# Room to drift: the boundary assumption behind power-law initial loss

Electrons stored in a nitride layer drift in a field, fall into traps, escape and drift again. If the trap depths have an exponential tail of characteristic temperature $T_0>T$, their mean displacement grows as $(\nu t)^{T/T_0}$, and so does the part of the threshold loss caused by redistribution. This derivation assumes that every electron has unlimited room ahead. Here that assumption is located, dropped and replaced by a layer of finite thickness filled with charge from one side to the other.

## The model and its conventions

The nitride occupies $0<x<L$, with the channel side at $x=0$ and the blocking oxide at $x=L$. The premises are:

- The field is constant and drives electrons toward $+x$. Diffusion and backward motion are left out.
- At $t=0$ all electrons are in the transport state, spread uniformly over the thickness.
- Trapping is a Poisson process along the path, with mean distance $\ell$ between trappings. Flights take no time, and traps do not fill up.
- Trap depths $E$ below the transport level start at $E_1$ and have the normalised density $g(E)=e^{-(E-E_1)/k_BT_0}/(k_BT_0)$.
- A trap of depth $E$ releases its electron at the rate $r=\nu e^{-(E-E_1)/k_BT}$, where $\nu=\nu_0e^{-E_1/k_BT}$ is the rate of the shallowest trap in the tail.

Write $\alpha=T/T_0$, so that $0<\alpha<1$.

**Predict.** A sheet of electrons moves a distance $D$ toward the gate. Does the thickness of the blocking oxide affect the resulting change in threshold?

**Answer.** No. With $n$ electrons per area at distance $d$ from the blocking oxide, the threshold shift is $qn(d_b/\varepsilon_b+d/\varepsilon_N)$, where $d_b$ and $\varepsilon_b$ belong to the oxide and $\varepsilon_N$ is the permittivity of the nitride. The oxide term stays fixed when $d$ falls by $D$. Superposition over all sheets gives the loss, counted positive when the threshold drops:

$$\Delta V=\frac{qn}{\varepsilon_N}\,D,$$

where $D$ is now the mean displacement of all $n$ electrons. The time law of $D$ is therefore the time law of the loss.

## First pass: unlimited room

Let $Y(t)$ be the distance an electron would cover by time $t$ if no boundary existed. It is easier to ask the reverse question: how long does the electron need to cover a distance $b$?

That time is a sum of independent trap dwell times, and the number of terms is Poisson distributed with mean $b/\ell$. Its Laplace average is therefore $e^{-bA(s)}$, with

$$A(s)=\frac1\ell\int_{E_1}^{\infty}g(E)\,\frac{s}{s+r(E)}\,dE .$$

The fraction in the integral is one minus the Laplace average of an exponential dwell time of rate $r$. Substituting $u=r/s$ gives

$$A(s)=\frac{\alpha}{\ell}\left(\frac s\nu\right)^{\alpha}\int_0^{\nu/s}\frac{u^{\alpha-1}}{1+u}\,du .$$

**Predict.** What happens to the integral at long times, where $s/\nu\to0$?

**Answer.** Its upper limit goes to infinity. The integral converges because $\alpha<1$, and its limit is $\pi/\sin\pi\alpha$. With $K=\pi\alpha/\sin\pi\alpha$,

$$A(s)\to\frac K\ell\left(\frac s\nu\right)^\alpha .$$

The electron has gone farther than $b$ by time $t$ when its travel time to $b$ is shorter than $t$. The Laplace transform of $P(Y>b)$ in $t$ is therefore $e^{-bA}/s$. Since $\langle Y^m\rangle=\int_0^\infty mb^{m-1}P(Y>b)\,db$, the transform of the $m$-th moment is $m!/(sA^m)$. Inverting it gives

$$\langle Y^m\rangle=\frac{m!\,\lambda^m}{\Gamma(1+m\alpha)},\qquad \lambda(t)=\frac{\ell}{K}(\nu t)^\alpha .$$

For $m=1$ this is the power law

$$X\equiv\langle Y\rangle=\frac{\ell}{K\,\Gamma(1+\alpha)}(\nu t)^{\alpha}.$$

## Where the assumption enters

So far $Y$ is a distance in a layer without an end. The assumption enters when $D$ is set equal to $X$. That step credits every electron with its full distance $Y$, including an electron that started just in front of the blocking oxide.

Now let the oxide stop the electrons and hold them at $x=L$. An electron starting at $x_0$ moves by the smaller of $Y$ and $L-x_0$.

**Predict.** The charge fills the layer uniformly. Does the boundary begin to matter when $X$ reaches $L$, or earlier?

**Answer.** Earlier. For a given $Y<L$, the fraction $Y/L$ of the electrons starts within reach of the oxide. These electrons lose on average half of their distance $Y$. The expected deficit is thus $Y^2/(2L)$, as the average over starting points confirms:

$$\frac1L\left[\int_0^{L-Y}Y\,dx_0+\int_{L-Y}^{L}(L-x_0)\,dx_0\right]=Y-\frac{Y^2}{2L}.$$

For $Y>L$ every electron reaches the oxide, and the average displacement is $L/2$. This can be written as

$$\frac L2=Y-\frac{Y^2}{2L}+\frac{(Y-L)^2}{2L}.$$

## The first correction

Averaging both cases over the distribution of $Y$ gives

$$D=X-C+R,\qquad C=\frac{\langle Y^2\rangle}{2L}=\frac{\lambda^2}{L\,\Gamma(1+2\alpha)},$$

where $R\ge0$ is the average of $(Y-L)^2/(2L)$ over the cases $Y>L$, with the other cases counted as zero.

**Predict.** $X$ grows as $t^\alpha$. How does the relative correction $\delta=C/X$ grow?

**Answer.** Also as $t^\alpha$, because $C$ contains $\lambda^2$:

$$\boxed{\;\delta=\frac{C}{X}=\frac XL\,G(\alpha),\qquad G(\alpha)=\frac{\Gamma(1+\alpha)^2}{\Gamma(1+2\alpha)}\;}$$

If all electrons had the same distance $Y=X<L$, the relative deficit would be $X/(2L)$. The dispersive spread multiplies this by $2G$. The factor tends to 1 for $\alpha\to1$ and to 2 for $\alpha\to0$.

The remainder can be bounded. From $(Y-2L)^2\ge0$ follows $Y-L\le Y^2/(4L)$. Squaring this for $Y>L$ and averaging gives

$$0\le R\le\frac{\langle Y^4\rangle}{32L^3}=\frac{3\lambda^4}{4L^3\,\Gamma(1+4\alpha)} .$$

Thus $C$ is of second order in $\lambda/L$ and $R$ is at most of fourth order. This makes $C$ the first correction.

## Its size in a model nitride at 125 °C

The absolute temperature is 398.15 K. The model nitride has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| thickness $L$ | 10 nm |
| tail temperature $T_0$ | 1600 K |
| start of the tail $E_1$ | 1.0 eV |
| attempt rate $\nu_0$ | 10¹² s$^{-1}$ |
| distance between trappings $\ell$ | 0.5 nm |
| stored electrons per area $n$ | 10¹² cm$^{-2}$ |
| relative permittivity of the nitride | 7 |

They give $\alpha=$ 0.249, $\nu=$ 0.220 s$^{-1}$, $K=$ 1.11 and $G=$ 0.928. The spread therefore raises the boundary correction by a factor $2G=$ 1.86 over that of electrons that all move equally far.

**Predict.** Time rises by a factor of 10 from one row of the next table to the following one. By what factor does $\delta$ rise?

**Answer.** By $10^\alpha=$ 1.77.

| $t$ (s) | $X$ (nm) | $C$ (nm) | $\delta=C/X$ | upper bound on $R$ (nm) |
|---|---|---|---|---|
| 100 | 1.07 | 0.107 | 0.0995 | 6.71 × 10⁻⁴ |
| 1000 | 1.90 | 0.335 | 0.176 | 0.00664 |
| 10000 | 3.37 | 1.06 | 0.313 | 0.0657 |

At 1000 s the unlimited power law predicts a redistribution loss of 49.2 mV. The first boundary correction removes 8.67 mV of it and leaves 40.5 mV.

Replacing the unlimited distance $Y$ by the smaller of $Y$ and $L-x_0$ turns the power law $X$ into $D=X-C+R$. The figure shows $X$, $X-C$ and the full $D$ against time for the model nitride at 125 °C, with $L=$ 10 nm, $\ell=$ 0.5 nm and $T_0=$ 1600 K, all with the long-time form of $A(s)$. The first correction follows $D$ closely at early times but later turns down, while $D$ keeps rising below $L/2$ and $X$ crosses that limit.

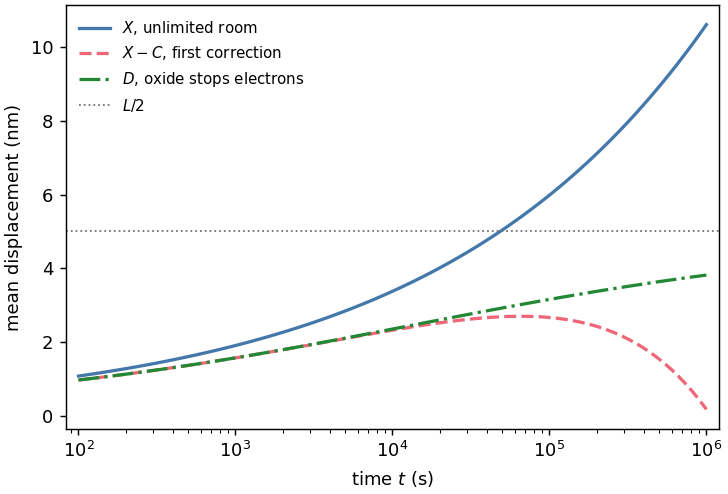

### Is the long-time step good enough for this comparison?

The power law also used $\nu/s\to\infty$ as the upper limit of the integral. Keeping the limit finite changes $A$ to next order:

$$A(s)\simeq\frac1\ell\left[K\left(\frac s\nu\right)^\alpha-\frac{\alpha}{1-\alpha}\,\frac s\nu\right].$$

Expanding $1/(sA)$ to first order in the second term and inverting the transform raises $X$ by the relative amount

$$\eta=\frac{\alpha\,\Gamma(1+\alpha)}{(1-\alpha)K\,\Gamma(2\alpha)}\,(\nu t)^{\alpha-1}.$$

**Predict.** Which way does $\eta$ move while $\delta$ grows?

**Answer.** It falls, because $\alpha-1<0$. It is 0.0149 at 100 s and 0.00265 at 1000 s. At the later time it is less than a twentieth of $\delta$, so the boundary correction is the larger of the two.

## What the correction does to a fitted exponent

**Predict.** A straight line is fitted to $\log\Delta V$ against $\log t$ over a short interval. Is its slope larger or smaller than $T/T_0$?

**Answer.** Smaller. With $D\simeq X(1-\delta)$ and both $X$ and $\delta$ proportional to $t^\alpha$,

$$\frac{d\ln\Delta V}{d\ln t}=\alpha\,\frac{1-2\delta}{1-\delta}=\alpha(1-\delta)+O(\delta^2).$$

At 1000 s the first-order slope is 0.205, against $\alpha=$ 0.249. Reading the slope as $T/T_0$ would give a tail temperature of 1940 K in place of the assumed 1600 K. In this model the boundary makes the trap tail look broader than it is.

## Check yourself

**Question.** At what time does the first correction reach one tenth of the power-law displacement?

**Answer.** Set $\delta=1/10$, which requires $\lambda=L\,\Gamma(1+2\alpha)/[10\,\Gamma(1+\alpha)]$. Solving for time gives

$$t=\frac1\nu\left[\frac{K L\,\Gamma(1+2\alpha)}{10\,\ell\,\Gamma(1+\alpha)}\right]^{1/\alpha},$$

which is 102 s for the model nitride. At that time the power-law displacement is $X=L/(10G)=$ 1.08 nm, still well short of the thickness of 10 nm. For uniformly stored charge, the condition for the plain power law is therefore $G X/L\ll1$, together with $\eta\ll1$.